# Dopant evaporation through a thin static oxide: the quasi-steady assumption and its first correction

A cap oxide can be replaced by a single transfer velocity if its dopant profile follows the concentration at the silicon surface without delay. This is the quasi-steady assumption. Under it, the dose that leaves the silicon and the dose that reaches the gas are the same quantity. Without it they differ by the dopant held in the oxide, and each receives its own correction. Both corrections are derived here and evaluated for a model of indium leaving silicon through 50 nm of oxide in nitrogen at 1100 °C.

## 1. Model and conventions

Silicon fills $x>0$ and the oxide fills $-x_o<x<0$. The dopant concentration is $C(x,t)$ in the silicon and $C_o(x,t)$ in the oxide, and $C_s(t)=C(0,t)$ is its value on the silicon side of the interface. The premises are:

1. The problem is one-dimensional, the silicon is semi-infinite, and the temperature is constant from $t=0$. The ambient is inert, so $x_o$ is constant and the interface is at rest.
2. The dopant obeys Fick's law with constant diffusivities, $D$ in the silicon and $D_o$ in the oxide. There is no drift, trapping or precipitation.
3. The interface stores no dopant and is in local equilibrium. The segregation coefficient $m$ is the concentration on the silicon side divided by that on the oxide side.
4. The gas removes all dopant that arrives, so the outer oxide surface is dopant-free.
5. At $t=0$ the silicon is doped uniformly to $C_b$ and the oxide is empty.

The diffusion equations are

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad \frac{\partial C_o}{\partial t}=D_o\frac{\partial^2C_o}{\partial x^2},\tag{1}$$

with $C_o(0,t)=C_s/m$, $C_o(-x_o,t)=0$ and $C\to C_b$ deep in the silicon. Fluxes are counted positive toward the gas. The flux across the interface and the flux into the gas are

$$J=D\frac{\partial C}{\partial x}\bigg|_{0}=D_o\frac{\partial C_o}{\partial x}\bigg|_{0},\qquad J_e=D_o\frac{\partial C_o}{\partial x}\bigg|_{-x_o}.\tag{2}$$

The **lost dose** $Q=\int_0^tJ\,dt'$ is the dopant missing from the silicon per unit area. The **evaporated dose** $Q_e=\int_0^tJ_e\,dt'$ is the dopant that has entered the gas. Their difference $Q_{ox}=Q-Q_e$ is the content of the oxide.

## 2. Where the assumption enters

A straight profile across the oxide, from $C_s/m$ down to zero, carries the flux $hC_s$, with the transfer velocity

$$h=\frac{D_o}{m\,x_o}.\tag{3}$$

This velocity defines a length $L=D/h$ and a time $t_h=D/h^2$ for the silicon. The oxide has a diffusion time of its own, $\tau=x_o^2/D_o$. We scale time, depth and position in the oxide as

$$w=\frac{t}{t_h}=\frac{h^2t}{D},\qquad X=\frac{x}{L},\qquad \xi=\frac{x+x_o}{x_o},$$

so that $\xi=0$ is the outer surface and $\xi=1$ is the interface. The scaled concentrations are $c=C/C_b$, $u=C_s/C_b$ and $b=mC_o/C_b$. The scaled doses are $q=Q/(C_bL)$ and $q_e=Q_e/(C_bL)$. A tilde marks the Laplace transform with respect to $w$, with variable $p$.

In the silicon, Eq. (1) becomes $\partial c/\partial w=\partial^2c/\partial X^2$ with $c=1$ at $w=0$. Its bounded solution is

$$\tilde c=\frac1p-\left(\frac1p-\tilde u\right)e^{-X\sqrt p}.$$

The loss rate $dq/dw$ equals $\partial c/\partial X$ at $X=0$, which gives one relation between dose and interface concentration:

$$p\,\tilde q=\sqrt p\left(\frac1p-\tilde u\right).\tag{4}$$

Equation (4) contains no statement about the oxide. The oxide supplies the second relation through

$$\varepsilon\,\frac{\partial b}{\partial w}=\frac{\partial^2b}{\partial\xi^2},\qquad b(0,w)=0,\qquad b(1,w)=u(w).\tag{5}$$

By Eq. (2), $dq/dw$ is the slope $\partial b/\partial\xi$ at $\xi=1$, and $dq_e/dw$ is the slope at $\xi=0$. The scaled problem has a single parameter,

$$\varepsilon=\frac{\tau}{t_h}=\frac{x_o}{mL}=\frac{D_o}{m^2D}.\tag{6}$$

Both $\tau$ and $t_h$ are proportional to $x_o^2$, so $\varepsilon$ is independent of the oxide thickness.

**The quasi-steady assumption is the deletion of the left side of Eq. (5).** The profile is then $b=u\,\xi$, the two slopes are equal, and $p\tilde q=\tilde u$. Deleting the time derivative also removes the initial condition of the oxide from the problem.

Combining $p\tilde q=\tilde u$ with Eq. (4) gives $\tilde u_0=1/[\sqrt p\,(\sqrt p+1)]$, where the subscript 0 marks the quasi-steady solution. The inverse transform is

$$u_0(w)=e^{w}\operatorname{erfc}\sqrt w.\tag{7}$$

Since $du_0/dw=u_0-1/\sqrt{\pi w}$ and $u_0(0)=1$, the integral of $u_0$ is $q_0=u_0-1+2\sqrt{w/\pi}$. The quasi-steady dose is therefore

$$Q_0=C_b\frac Dh\left[e^{w}\operatorname{erfc}\sqrt w-1+2\sqrt{\frac w\pi}\right].\tag{8}$$

For $w\ll1$ it tends to $hC_bt$, and the oxide limits the loss. For $w\gg1$ it tends to $2C_b\sqrt{Dt/\pi}$, and diffusion in the silicon limits the loss.

## 3. Keeping the time derivative

For an initially empty oxide, the transform of Eq. (5) is $d^2\tilde b/d\xi^2=z^2\tilde b$ with $z=\sqrt{\varepsilon p}$. The solution that meets both boundary conditions is

$$\tilde b=\tilde u\,\varphi(\xi),\qquad \varphi(\xi)=\frac{\sinh z\xi}{\sinh z}.$$

Its slopes at the two faces give

$$p\,\tilde q=G\,\tilde u,\qquad G=z\coth z,\qquad p\,\tilde q_e=\frac{z}{\sinh z}\,\tilde u.\tag{9}$$

The constant velocity $h$ has become $hG$, which depends on the transform variable. The flux at a given moment thus depends on earlier values of the interface concentration. Eliminating $\tilde u$ between Eqs. (4) and (9) yields

$$\tilde q=\frac{G}{p^{3/2}\,(\sqrt p+G)},\qquad \tilde q_e=\frac{\tilde q}{\cosh z}.\tag{10}$$

Setting $z=0$ gives $G=1$ and returns Eq. (8) for both doses.

## 4. The first correction

### Lost dose

We expand in $z^2=\varepsilon p$. This product is $\tau$ times the Laplace variable of the unscaled time, so the expansion is one for $t\gg\tau$. Section 5 gives the solution without it.

The series $G=1+z^2/3+\dots$ changes $G$ by $\varepsilon p/3$. From Eq. (10), the derivative $\partial\tilde q/\partial G$ at $G=1$ is $1/[p(\sqrt p+1)^2]$. Multiplying the two gives

$$\tilde q\simeq\tilde q_0+\frac{\varepsilon}{3}\,\frac{1}{(\sqrt p+1)^2}.$$

To invert the new term, start from the transform pair

$$\frac1{\sqrt p+a}\;\longleftrightarrow\;\frac1{\sqrt{\pi w}}-a\,e^{a^2w}\operatorname{erfc}(a\sqrt w).$$

Differentiate both sides with respect to $a$, change the sign and set $a=1$. The inverse of $1/(\sqrt p+1)^2$ is then

$$g(w)=(1+2w)\,e^w\operatorname{erfc}\sqrt w-2\sqrt{\frac w\pi}.\tag{11}$$

Equation (6) gives $\varepsilon L=x_o/m$, so the corrected lost dose is

$$\boxed{\,Q\simeq Q_0+\frac{C_b\,x_o}{3m}\,g(w)\,}\tag{12}$$

The prefactor is one third of the dose that the oxide would hold if it were filled uniformly to $C_b/m$.

### Evaporated dose

In the second part of Eq. (10), $1/\cosh z=1-\varepsilon p/2+\dots$, and $p\tilde q_0=\tilde u_0$. To first order, therefore, $q_e=q-\varepsilon u_0/2$, or

$$Q_e\simeq Q_0+\frac{C_b\,x_o}{m}\left[\frac{g(w)}3-\frac{u_0(w)}2\right].\tag{13}$$

The difference between Eqs. (12) and (13) is $Q_{ox}\simeq x_oC_bu_0/(2m)$. This is the area under a straight profile of height $C_bu_0/m$ and width $x_o$.

### Signs and bounds

Completing the square in the exponent verifies the first of the following integrals. Two derivatives with respect to $\sqrt w$ turn $u_0$ into $2g$ and give the second:

$$u_0=\frac2{\sqrt\pi}\int_0^\infty e^{-v^2-2v\sqrt w}\,dv,\qquad g=\frac4{\sqrt\pi}\int_0^\infty v^2e^{-v^2-2v\sqrt w}\,dv.\tag{14}$$

Both functions are positive and fall steadily from 1 at $w=0$. Equation (11) can be written $g=u_0+2w\,du_0/dw$, so $g<u_0$ for $w>0$. Because $q_0$ is the integral of a falling function, $q_0>wu_0$.

Define the relative corrections $\delta=Q/Q_0-1$ and $\delta_e=Q_e/Q_0-1$. Their first-order values are

$$\delta^{(1)}=\frac{\varepsilon\,g}{3q_0},\qquad \delta_e^{(1)}=\frac{\varepsilon}{q_0}\left(\frac g3-\frac{u_0}2\right).\tag{15}$$

With $\varepsilon/w=\tau/t$, the inequalities above give

$$0<\delta^{(1)}<\frac{\tau}{3t},\qquad -\frac{\tau}{2t}<\delta_e^{(1)}<0.\tag{16}$$

At first order, Eq. (8) underestimates what the silicon loses and overestimates what the gas receives. The bounds contain $\tau/t$ and no separate $\varepsilon$, so the first-order terms are small for $t\gg\tau$ even when $\varepsilon$ exceeds 1.

### The two regimes

For $w\ll1$, $g$ and $u_0$ tend to 1 and $q_0$ tends to $w$. For $w\gg1$, the factor $e^{-v^2}$ in Eq. (14) tends to 1 over the range that contributes. Then $u_0\to1/\sqrt{\pi w}$ and $g\to1/(\sqrt\pi\,w^{3/2})$, while $q_0\to2\sqrt{w/\pi}$. Equation (15) takes these forms:

| Regime | Condition | $\delta^{(1)}$ | $\delta_e^{(1)}$ |
|---|---|---|---|
| Oxide limits the loss | $\tau\ll t\ll t_h$ | $\tau/(3t)$ | $-\tau/(6t)$ |
| Silicon limits the loss | $t\gg\tau$ and $t\gg t_h$ | $\tau t_h/(6t^2)$ | $-\tau/(4t)$ |

The first row requires $\varepsilon\ll1$. In the second row, the correction to the lost dose falls one power of $t$ faster than the correction to the evaporated dose.

The faster decay comes from a cancellation. To first order, the relation $p\tilde q=G\tilde u$ reads

$$q\simeq\int_0^w u\,dw'+\frac\varepsilon3\,u_0.$$

The last term is an extra uptake by the oxide. Comparison with Eq. (12) shows that the integral changes by $\varepsilon(g-u_0)/3$, which is negative. The uptake lowers the time integral of the interface concentration, so the flux $hC_s$ carries less away. The two terms in $u_0$ cancel and leave $\varepsilon g/3$.

## 5. The full solution as a check

Equation (10) can be inverted without expanding in $\varepsilon$. Define

$$r=\sqrt\varepsilon,\qquad \gamma=\frac{1-r}{1+r},\qquad \beta=\sqrt{\frac\tau t}.$$

Since $z=r\sqrt p$, the lost dose is $\tilde q=p^{-3/2}\,r/(r+\tanh z)$. Writing the hyperbolic functions as exponentials gives

$$\tilde q=\frac{r}{1+r}\,\frac{1+e^{-2z}}{p^{3/2}\,(1-\gamma e^{-2z})},\qquad \tilde q_e=\frac{r}{1+r}\,\frac{2e^{-z}}{p^{3/2}\,(1-\gamma e^{-2z})}.$$

For every positive $r$, $|\gamma|<1$, so the denominator expands as a convergent geometric series. Each term is inverted with the pair

$$p^{-3/2}e^{-k\sqrt p}\;\longleftrightarrow\;2\sqrt w\,\operatorname{ierfc}\frac{k}{2\sqrt w},$$

where $\operatorname{ierfc}y=e^{-y^2}/\sqrt\pi-y\operatorname{erfc}y$. With $L\sqrt w=\sqrt{Dt}$, the results are

$$Q=\frac{2r}{1+r}\,C_b\sqrt{Dt}\,\sum_{n=0}^\infty\gamma^n\left[\operatorname{ierfc}(n\beta)+\operatorname{ierfc}\big((n+1)\beta\big)\right],\tag{17}$$

$$Q_e=\frac{4r}{1+r}\,C_b\sqrt{Dt}\,\sum_{n=0}^\infty\gamma^n\operatorname{ierfc}\big((n+\tfrac12)\beta\big).\tag{18}$$

For $t\ll\tau$, $\beta$ is large and every term with a nonzero argument vanishes. The evaporated dose then tends to zero faster than any power of $t$, while

$$Q\to\frac{r}{1+r}\,2C_b\sqrt{\frac{Dt}{\pi}}.\tag{19}$$

This early loss fills the oxide and is independent of $x_o$. It grows as $\sqrt t$, whereas Eq. (8) starts linearly in $t$. Equation (12) starts from the finite value $C_bx_o/(3m)$, so the first-order formula treats the filling of the oxide as instantaneous.

## 6. Size of the correction in the indium model

Take an oxide of 50 nm, an initial doping of 1 × 10¹⁷ cm⁻³ and an anneal of 3600 s in nitrogen at 1100 °C. The nitrogen is represented by premises 1 and 4. The temperature enters through three assumed model parameters:

- diffusivity in the silicon, $D$ = 1 × 10⁻¹³ cm²/s;
- diffusivity in the oxide, $D_o$ = 5 × 10⁻¹⁴ cm²/s;
- segregation coefficient, $m$ = 0.2.

All results below belong to this model and are not measured properties of indium. The derived scales are:

| Quantity | Value |
|---|---|
| Transfer velocity $h$ | 0.500 nm/s |
| Length $L=D/h$ | 20 nm |
| Silicon time $t_h$ | 40 s |
| Oxide time $\tau$ | 500 s |
| Parameter $\varepsilon$ | 12.5 |
| Scaled anneal time $w$ | 90 |
| Ratio $t/\tau$ | 7.20 |

Because $\varepsilon>1$, the model has no interval with $\tau\ll t\ll t_h$. By the time the oxide has settled, the loss is limited by the silicon.

**Quasi-steady result.** Equation (8) gives $Q_0$ = 1.95 × 10¹² cm⁻². This is 91.2 % of the limit $2C_b\sqrt{Dt/\pi}$ reached for $h\to\infty$. The interface concentration has fallen to 5.91 % of $C_b$.

**Lost dose.** The prefactor $C_bx_o/(3m)$ in Eq. (12) is 8.33 × 10¹¹ cm⁻², or 42.7 % of $Q_0$. It is multiplied by $g$ = 6.40 × 10⁻⁴. The first correction is therefore 5.33 × 10⁸ cm⁻², or **0.0273 %** of $Q_0$. The full series, Eq. (17), gives 0.0310 %.

**Evaporated dose.** To first order, the oxide holds 7.39 × 10¹⁰ cm⁻² at the end of the anneal. Equation (13) then gives a correction of **−3.76 %**, and the full series, Eq. (18), gives −3.87 %. In magnitude this is more than a hundred times the correction to the lost dose.

The next table repeats the calculation for other anneal times. The first-order columns use Eq. (15), and the full columns use Eqs. (17) and (18) summed through $n=30$.

| $t$ (s) | $t/\tau$ | $Q_0$ (cm⁻²) | $\delta^{(1)}$ (%) | $\delta$, full (%) | $\delta_e^{(1)}$ (%) | $\delta_e$, full (%) |
|---|---|---|---|---|---|---|
| 60 | 0.120 | 1.51 × 10¹¹ | 61.1 | 42.7 | −248 | −94.6 |
| 600 | 1.20 | 7.02 × 10¹¹ | 0.966 | 1.90 | −24.2 | −26.6 |
| 1800 | 3.60 | 1.33 × 10¹² | 0.110 | 0.145 | −7.71 | −8.16 |
| 3600 | 7.20 | 1.95 × 10¹² | 0.0273 | 0.0310 | −3.76 | −3.87 |
| 14400 | 28.8 | 4.09 × 10¹² | 0.00167 | 0.00172 | −0.906 | −0.913 |

In the first row $t<\tau$, outside the premise of the expansion. There Eq. (13) returns a negative evaporated dose, and the lost dose follows Eq. (19). In the last three rows the ratio $\delta/\delta^{(1)}$ is 1.32, 1.14 and 1.03, approaching 1 as $t/\tau$ grows.

By the full series, the correction to the lost dose falls to 1 % at 798 s, which is 1.60 times $\tau$. The correction to the evaporated dose falls to 1 % in magnitude at 1.32 × 10⁴ s, or 26.4 times $\tau$. The relative corrections are functions of $w$ and $\varepsilon$, and $\varepsilon$ does not contain $x_o$. Both times therefore scale as $x_o^2$, and halving the oxide thickness divides them by four.

The magnitude of the relative correction to $Q_0$ is plotted against anneal time for both doses, from Eq. (15) and from the full series, with $\varepsilon$ = 12.5 and $\tau$ = 500 s held fixed. The first-order curves depart from the full ones near and below $t=\tau$ and approach them for $t\gg\tau$. There the correction to the lost dose falls as $1/t^2$ and the correction to the evaporated dose only as $1/t$, so Eq. (8) becomes accurate much sooner for what the silicon loses than for what the gas receives.

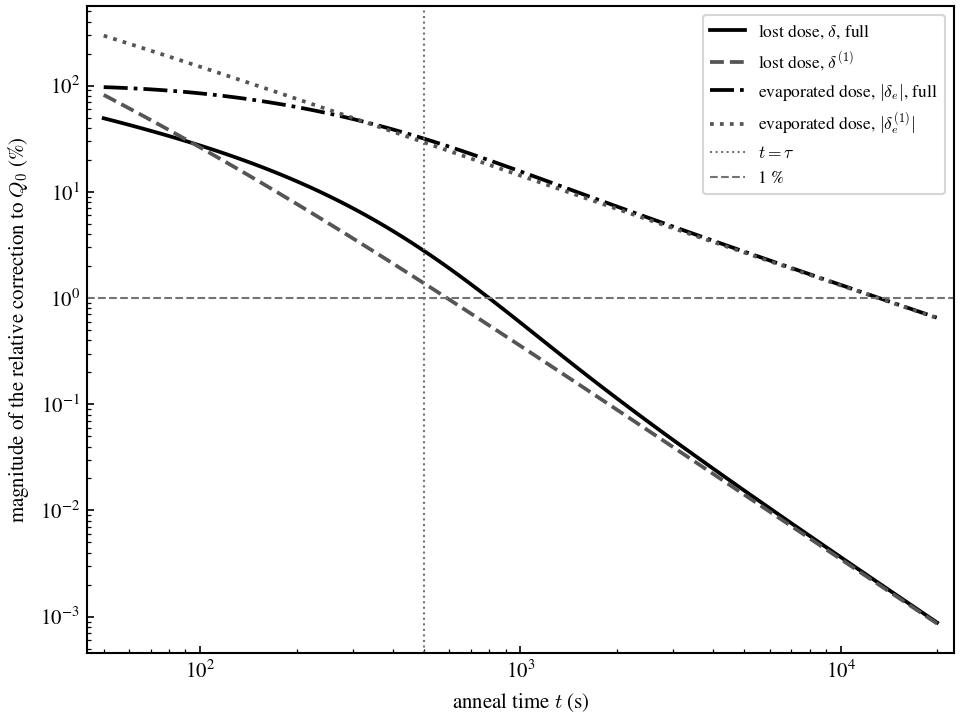

## 7. The initial content of the oxide

The quasi-steady solution is independent of the initial state of the oxide, but the first correction is not. Replace the empty oxide of premise 5 by a scaled initial profile $b_i(\xi)$. The transform of Eq. (5) becomes

$$\frac{d^2\tilde b}{d\xi^2}-z^2\tilde b=-\varepsilon\,b_i.$$

Multiply by $\varphi$ and integrate by parts twice over the oxide. Since $d^2\varphi/d\xi^2=z^2\varphi$, the left side reduces to its boundary terms, and

$$p\,\tilde q=G\,\tilde u-\varepsilon\int_0^1b_i\,\varphi\,d\xi.$$

To first order, $\varphi$ can be replaced by $\xi$ in the integral. Eliminating $\tilde u$ with Eq. (4) then adds to $\tilde q$ a term proportional to $\tilde u_0$, and the lost dose becomes

$$Q\simeq Q_0+\frac{C_b\,x_o}{m}\left[\frac{g}{3}-\mu\,u_0\right],\qquad \mu=\int_0^1b_i\,\xi\,d\xi.\tag{20}$$

For an oxide that starts with the straight profile $b_i=\xi$, the weight is $\mu=1/3$. The bracket becomes $(g-u_0)/3$, which is negative for $w>0$ because $g<u_0$. In the indium model at 3600 s this first-order correction is −2.50 %, against 0.0273 % for the empty oxide. The cancellation of the terms in $u_0$ found in Section 4 is thus a property of the empty start.

## 8. Range of validity

Equations (17) and (18) hold under premises 1 to 5 for all $t>0$. Equations (12) and (13) are their expansions to first order and need $t\gg\tau$ in addition. Equation (20) holds under the same conditions, with the empty oxide replaced by the profile $b_i$. Equation (8) is the leading term of all of them. For an empty oxide at times long compared with both $\tau$ and $t_h$, the relative correction to it is $\tau t_h/(6t^2)$ for the dose lost from the silicon and $-\tau/(4t)$ for the dose delivered to the gas.